Dear colleague,

A soliton in your two-band ring shifts the flux at which the ring current vanishes by a fraction of a flux quantum, and that fraction measures the ratio of the two phase stiffnesses. The six problems below derive this, starting from a vortex that winds in one band alone.

**Conventions.** The flux quantum is $\Phi_0=h/2e$ with $e>0$. Each band $i$ has a fixed modulus outside vortex cores and a phase $\varphi_i$, counted so that its gauge-invariant gradient is

$$\mathbf u_i=\nabla\varphi_i-\frac{2\pi}{\Phi_0}\mathbf A .$$

For pairs of charge $-2e$, this $\varphi_i$ is the negative of the wavefunction's phase. The energy density is

$$\mathcal F=\frac{K_1}{2}u_1^2+\frac{K_2}{2}u_2^2+E_J\,[1-\cos(\varphi_1-\varphi_2)]+\frac{B^2}{2\mu_0},\qquad E_J\ge 0 .$$

The constant $E_J$ sets the energy of equal phases to zero. In Problems 1 to 4 the sample is uniform along the field, $K_i$ is an energy per length, $E_J$ an energy per volume, and vortex energies are per unit length along the field. I write

$$K=K_1+K_2,\qquad K_r=\frac{K_1K_2}{K},\qquad f=\frac{K_1}{K},\qquad \theta=\varphi_1-\varphi_2 .$$

## Problem 1: two modes

*Split the gradient energy into a part that couples to the magnetic field and a part that does not.*

**Solution.** Define the weighted gradient $\mathbf u=(K_1\mathbf u_1+K_2\mathbf u_2)/K$. The vector potential cancels in $\mathbf u_1-\mathbf u_2=\nabla\theta$, so

$$\mathbf u_1=\mathbf u+\frac{K_2}{K}\nabla\theta,\qquad \mathbf u_2=\mathbf u-\frac{K_1}{K}\nabla\theta .$$

On insertion the cross terms are $\pm(K_1K_2/K)\,\mathbf u\cdot\nabla\theta$ and cancel. The squares of $\nabla\theta$ have the coefficient $\bigl[K_1(K_2/K)^2+K_2(K_1/K)^2\bigr]/2=K_r/2$. Hence

$$\frac{K_1}{2}u_1^2+\frac{K_2}{2}u_2^2=\frac{K}{2}\,u^2+\frac{K_r}{2}(\nabla\theta)^2 .$$

The first term is the charged mode and the second the neutral mode. The current density is

$$\mathbf j=-\frac{\partial}{\partial\mathbf A}\left(\frac{K}{2}\,u^2\right)=\frac{2\pi}{\Phi_0}K\mathbf u .$$

The coupling $E_J$ contains $\theta$ alone, so it leaves the charged mode unchanged.

## Problem 2: the flux and energy of a fractional vortex

*Let $\varphi_i$ wind by $2\pi n_i$ around a straight vortex in a large sample. Find the flux. Then set $E_J=0$ and find the neutral energy between a core radius $a$ and an outer radius $b$.*

**Solution.** Outside the core $\nabla\times\mathbf u=-(2\pi/\Phi_0)\mathbf B$. With $\nabla\times\mathbf B=\mu_0\mathbf j$ this gives the London equation

$$\nabla^2B=\frac{B}{\lambda^2},\qquad \frac1{\lambda^2}=\mu_0K\left(\frac{2\pi}{\Phi_0}\right)^2 .$$

Its decaying axisymmetric solution is proportional to the Bessel function $\mathrm K_0(r/\lambda)$, so the field and the current fall off exponentially. On a circle with $r\gg\lambda$ the integral of $K\mathbf u$ therefore vanishes:

$$0=2\pi(K_1n_1+K_2n_2)-2\pi K\frac{\Phi}{\Phi_0}
\quad\Longrightarrow\quad
\Phi=\Phi_0\,\frac{K_1n_1+K_2n_2}{K_1+K_2}.$$

A winding in band 1 alone carries $f\Phi_0$, and one in band 2 alone carries $(1-f)\Phi_0$. Together they carry $\Phi_0$. For a core that is small against $\lambda$, the field of the first is

$$B(r)=\frac{f\Phi_0}{2\pi\lambda^2}\,\mathrm K_0(r/\lambda),$$

where the prefactor follows from $\int_0^\infty x\,\mathrm K_0(x)\,dx=1$.

No field screens the neutral mode. For $n_1-n_2=\pm1$ the phase $\theta$ changes by $2\pi$ on each circle, and the Cauchy–Schwarz inequality gives

$$\oint\left(\frac{\partial\theta}{\partial s}\right)^2ds\ \ge\ \frac{(2\pi)^2}{2\pi r}.$$

Equality holds when $\theta$ is plus or minus the polar angle plus a constant. This choice also solves $\nabla^2\theta=0$, the field equation at $E_J=0$. The least neutral energy is thus

$$E_{\rm neutral}=\int_a^b\frac{K_r}{2r^2}\,2\pi r\,dr=\pi K_r\ln\frac ba .$$

It diverges logarithmically with $b$, while the charged energy outside the core converges because $u$ and $B$ decay exponentially.

## Problem 3: the phase soliton

*Now let $E_J>0$. Find the profile and the energy per area of a flat wall across which $\theta$ rises from 0 to $2\pi$.*

**Solution.** Let $y$ be the coordinate across the wall. Stationarity of the neutral energy gives the sine-Gordon equation

$$K_r\theta''=E_J\sin\theta,\qquad\text{or}\qquad L^2\theta''=\sin\theta,\qquad L=\sqrt{\frac{K_r}{E_J}} .$$

Multiply by $\theta'$ and integrate. Since $\theta'\to0$ far from the wall,

$$\frac{L^2}{2}\theta'^2=1-\cos\theta=2\sin^2\frac\theta2
\quad\Longrightarrow\quad
\theta'=\frac{2}{L}\sin\frac\theta2 .$$

With the centre at $y=0$ the solution is

$$\theta_s(y)=4\arctan e^{y/L},\qquad \theta_s'(y)=\frac{2}{L\cosh(y/L)} .$$

So $L$ is the width of the wall. The gradient and coupling energies are equal at each point, and their sum is

$$T=\int_{-\infty}^{\infty}K_r\theta_s'^2\,dy=\frac{4K_r}{L}\int_{-\infty}^{\infty}\frac{dz}{\cosh^2 z}=\frac{8K_r}{L}=8\sqrt{E_JK_r}.$$

Per unit length along the field, $T$ is the energy per length of the wall's trace in the plane: a string tension.

## Problem 4: confinement

*Show that a vortex in band 1 and a vortex in band 2, a distance $d$ apart, are bound by an energy that grows as $Td$.*

**Solution.** I bound the energy from both sides.

*From below.* Completing a square gives, for each value of the derivative $\theta_s=\partial\theta/\partial s$ along a curve,

$$\frac{K_r}{2}\left(\frac{\partial\theta}{\partial s}\right)^2+E_J(1-\cos\theta)\ \ge\ 2\sqrt{K_rE_J}\,\left|\sin\frac\theta2\right|\left|\frac{\partial\theta}{\partial s}\right| .$$

On a closed curve where $\theta$ winds by $2\pi$, the integral of the right side is at least

$$2\sqrt{K_rE_J}\int_0^{2\pi}\sin\frac\theta2\,d\theta=8\sqrt{K_rE_J}=T .$$

Circles about the first vortex with radii from $a$ to $d-a$ enclose that vortex alone, so $\theta$ winds by $2\pi$ on each. The radial derivative and the charged mode add no negative energy. Integration over the radius gives

$$E(d)\ge T(d-2a).$$

*From above.* Put the vortices at $(0,0)$ and $(d,0)$. In the strip $0<x<d$ take the wall profile $\theta_s(y)$ of Problem 3, which costs at most $Td$. In the half-plane outside each end, draw half-circles of radius $r$ about the vortex. On each, let $\theta$ run linearly in angle from $\theta_s(r)$ at the top to $4\pi-\theta_s(r)$ at the bottom. The lower value equals $\theta_s(-r)+2\pi$, so the phases join modulo $2\pi$, with winding $+1$ at the first vortex and $-1$ at the second. These are the values of $n_1-n_2$ for the two vortices.

On the half-circles $\theta$ differs from $2\pi$ by at most $2\pi-\theta_s(r)=4\arctan e^{-r/L}$. This decays exponentially, so each end costs a finite energy outside its core, independent of $d$. For the charged mode, add the two London solutions. Since $(g_1+g_2)^2\le2g_1^2+2g_2^2$ for both $u$ and $B$, its energy also stays below a constant. With core energies that do not depend on $d$,

$$T(d-2a)\le E(d)\le Td+\text{const}\quad\Longrightarrow\quad \lim_{d\to\infty}\frac{E(d)}{d}=T .$$

The two fractional vortices are confined by a soliton of tension $T$. The same circles show that a lone fractional vortex in a disc of radius $b$ costs at least $T(b-a)$: with coupling, the logarithm of Problem 2 gives way to linear growth.

## Problem 5: a soliton closed into a ring

*Two thin superconducting layers form a narrow ring of circumference $C$ and width $w$, threaded by a flux $\Phi$. Find the energy and the current when $\varphi_1$ winds once and $\varphi_2$ does not. Can this be the ground state?*

**Solution.** The layers now play the part of the bands. After integration over the thickness, $K_i$ is an energy and $E_J$ an energy per area. I take the phases to depend on the arc coordinate $x$ alone, the vector potential to be common to both layers, and $\Phi$ to be the applied flux, with the field of the ring's own currents left out.

*Charged mode.* Current conservation makes $u$ uniform. Its integral around the ring for windings $(1,0)$ is $uC=2\pi(f-\Phi/\Phi_0)$, so

$$E_{10}=\varepsilon\left(\frac{\Phi}{\Phi_0}-f\right)^2+E_s,\qquad \varepsilon=\frac{2\pi^2Kw}{C},$$

where $E_s$ is the neutral energy. The ring current is

$$I=-\frac{\partial E_{10}}{\partial\Phi}=\frac{2\varepsilon}{\Phi_0}\left(f-\frac{\Phi}{\Phi_0}\right).$$

It vanishes at $\Phi=f\Phi_0$. The fraction that was the flux of a vortex is now an offset of the current.

*Neutral mode.* The sine-Gordon equation has the first integral

$$\theta'^2=\frac{4}{mL^2}\left(1-m\cos^2\frac\theta2\right),\qquad 0<m<1,$$

for solutions that keep rotating. Define the complete elliptic integrals with parameter $m$ as

$$\mathcal K(m)=\int_0^{\pi/2}\frac{dv}{\sqrt{1-m\sin^2v}},\qquad \mathcal E(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2v}\,dv .$$

One turn of $\theta$ must fit the ring, $C=\int_0^{2\pi}d\theta/\theta'$, which fixes $m$:

$$\frac CL=2\sqrt m\,\mathcal K(m).$$

The right side rises from 0 to infinity, so there is one $m$ for each $C/L$. For the energy, the first integral gives $E_J(1-\cos\theta)=K_r\theta'^2/2-2E_J(1-m)/m$. Therefore

$$E_s=w\left[K_r\int_0^{2\pi}\theta'\,d\theta-\frac{2(1-m)}{m}E_JC\right]
=\frac{K_rw}{L}\,\frac{4}{\sqrt m}\,\bigl[2\mathcal E(m)-(1-m)\mathcal K(m)\bigr].$$

For $C/L\to\infty$, $m\to1$ and $E_s\to wT$. For $C/L\to0$, $m\to0$ and $E_sC\to2\pi^2K_rw$, the value of a uniform twist.

*Ground state.* The states $(0,0)$ and $(1,1)$ have $\theta=0$ and energies $E_{00}=\varepsilon(\Phi/\Phi_0)^2$ and $E_{11}=\varepsilon(\Phi/\Phi_0-1)^2$. Weighting them by $1-f$ and $f$ gives

$$(1-f)E_{00}+fE_{11}=\varepsilon\left(\frac\Phi{\Phi_0}-f\right)^2+\varepsilon f(1-f).$$

Since $K_r=f(1-f)K$, the last term is $2\pi^2K_rw/C$. By the Cauchy–Schwarz inequality this is the least gradient energy of one turn of $\theta$, and for $E_J>0$ the coupling energy adds to it. So $E_s>\varepsilon f(1-f)$, and

$$E_{10}>(1-f)E_{00}+fE_{11}\ge\min(E_{00},E_{11})$$

at each flux. The soliton state is not the ground state. It is the lowest state with its own windings, and these cannot change while both moduli stay finite.

## Problem 6: numbers for a bilayer ring

*Evaluate Problem 5 for a model of your aluminium bilayer ring. What does the flux of zero current tell you?*

**Solution.** The model has assumed sheet stiffnesses $K_1=$ 300 meV and $K_2=$ 200 meV and an assumed coupling $E_J=$ 10⁷ eV/cm². The ring width is 100 nm, and I take three ring radii $R=C/2\pi$. The results belong to this model, not to aluminium as a material.

The stiffnesses give $K_r=$ 120 meV and $f=$ 0.600. The soliton width is $L=$ 1100 nm, and the energy of a straight soliton across the ring's width is $wT=$ 87.6 meV. Solving $C/L=2\sqrt m\,\mathcal K(m)$ for each radius yields the table. The energies $E_{00}$ and $E_{11}$ are taken at $\Phi=f\Phi_0$, where $E_{10}=E_s$. The last column is the soliton state's current at $\Phi=0$.

| $R$ (nm) | $C/L$ | $1-m$ | $E_s$ (meV) | $E_{00}$ (meV) | $E_{11}$ (meV) | $I(0)$ (A) |
|---|---|---|---|---|---|---|
| 500 | 2.87 | 0.437 | 105 | 113 | 50.3 | 2.92 × 10⁻⁵ |
| 1000 | 5.74 | 0.0470 | 88.7 | 56.5 | 25.1 | 1.46 × 10⁻⁵ |
| 2000 | 11.5 | 1.67 × 10⁻⁴ | 87.6 | 28.3 | 12.6 | 7.30 × 10⁻⁶ |

In the smallest ring the soliton is squeezed, and $E_s$ exceeds $wT$ by 20.0 percent. In the largest the excess is 0.0042 percent. At $\Phi=f\Phi_0$ the soliton state of the smallest ring lies between $(1,1)$ and $(0,0)$. In the two larger rings it lies above both, because $\varepsilon$ falls as $1/C$ while the soliton keeps its tension.

The soliton state's energy has its minimum at $\Phi=f\Phi_0$, between the minima of $(0,0)$ and $(1,1)$, and there its current vanishes. The plot shows the three energies against the applied flux for the ring with $R=$ 500 nm, with $K_1=$ 300 meV, $K_2=$ 200 meV, $E_J=$ 10⁷ eV/cm² and $w=$ 100 nm held fixed. At each flux at least one of the two states without a soliton lies below the soliton state.

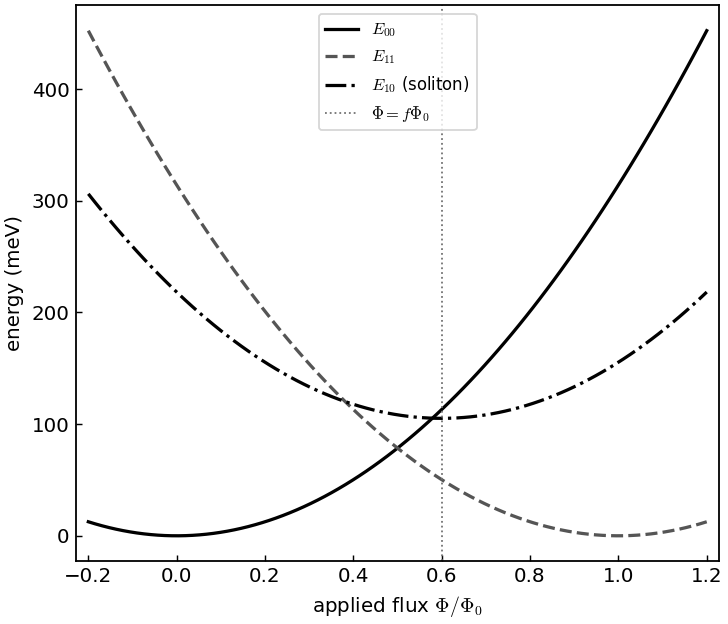

At $\Phi=f\Phi_0$ the total current is zero, but the layers carry opposite currents of size $(2\pi/\Phi_0)K_rw\,\theta'$. These peak at the soliton's centre, where $\theta=\pi$ and $\theta'=2/(L\sqrt m)$. In the largest ring the peak is 1.07 × 10⁻⁵ A in each layer.

For your measurement, follow the current against flux in one metastable state and read off its zero. States $(n,n)$ have it at $n\Phi_0$. States $(n+1,n)$ have it at $(n+f)\Phi_0$, and states $(n,n+1)$ at $(n+1-f)\Phi_0$. In this model the soliton states thus cross zero 0.600 or 0.400 of a flux quantum above an integer. A reading $g$ of that fraction gives the stiffness ratio as

$$\frac{g}{1-g}=\frac{K_1}{K_2}\quad\text{or}\quad\frac{K_2}{K_1},$$

depending on which layer holds the extra turn. The coupling $E_J$ does not enter the ratio: it sets the soliton's width and energy, while the stiffnesses alone set the fraction.